Let silicon atoms land at random on a flat surface divided into equal columns, each atom staying where it lands. This is an idealised model, since real atoms can move and smooth the film.

After a mean of $n$ layers, independent arrivals give the column heights a variance of $n$, in layers squared. The rms roughness $W$ is therefore $\sqrt n$ layers, and relative to the mean thickness $T$ it is $W/T=1/\sqrt n$. That is the black line: two decades to the right, one decade down. The film gets rougher, but its thickness grows faster.

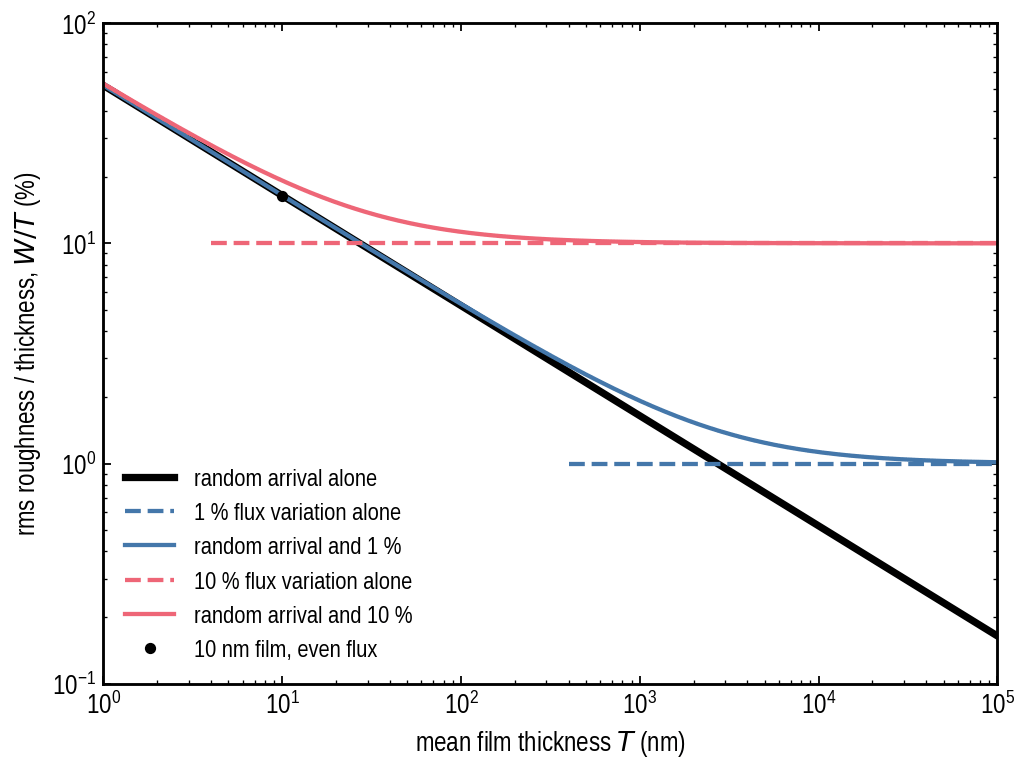

Now let the flux differ between columns by an rms fraction $\delta$. Their mean heights then differ by the same fraction at every thickness, which gives the dashed horizontals.

Each horizontal meets the black line where $1/\sqrt n=\delta$, so at $n=1/\delta^2$. For 1 % that means 10,000 layers. Read the thickness at this crossing, divide by 10,000, and you have the height of one atomic layer. The black dot checks it: square its $W/T$, written as a fraction, and multiply by 10 nm.

With both causes present, variances add:

$$\frac WT=\sqrt{\frac1n+\delta^2}.$$

Directly above each crossing, the solid curve therefore lies a factor $\sqrt2$ higher. Beyond it, the curve bends onto its dashed floor: further growth no longer averages the unevenness away.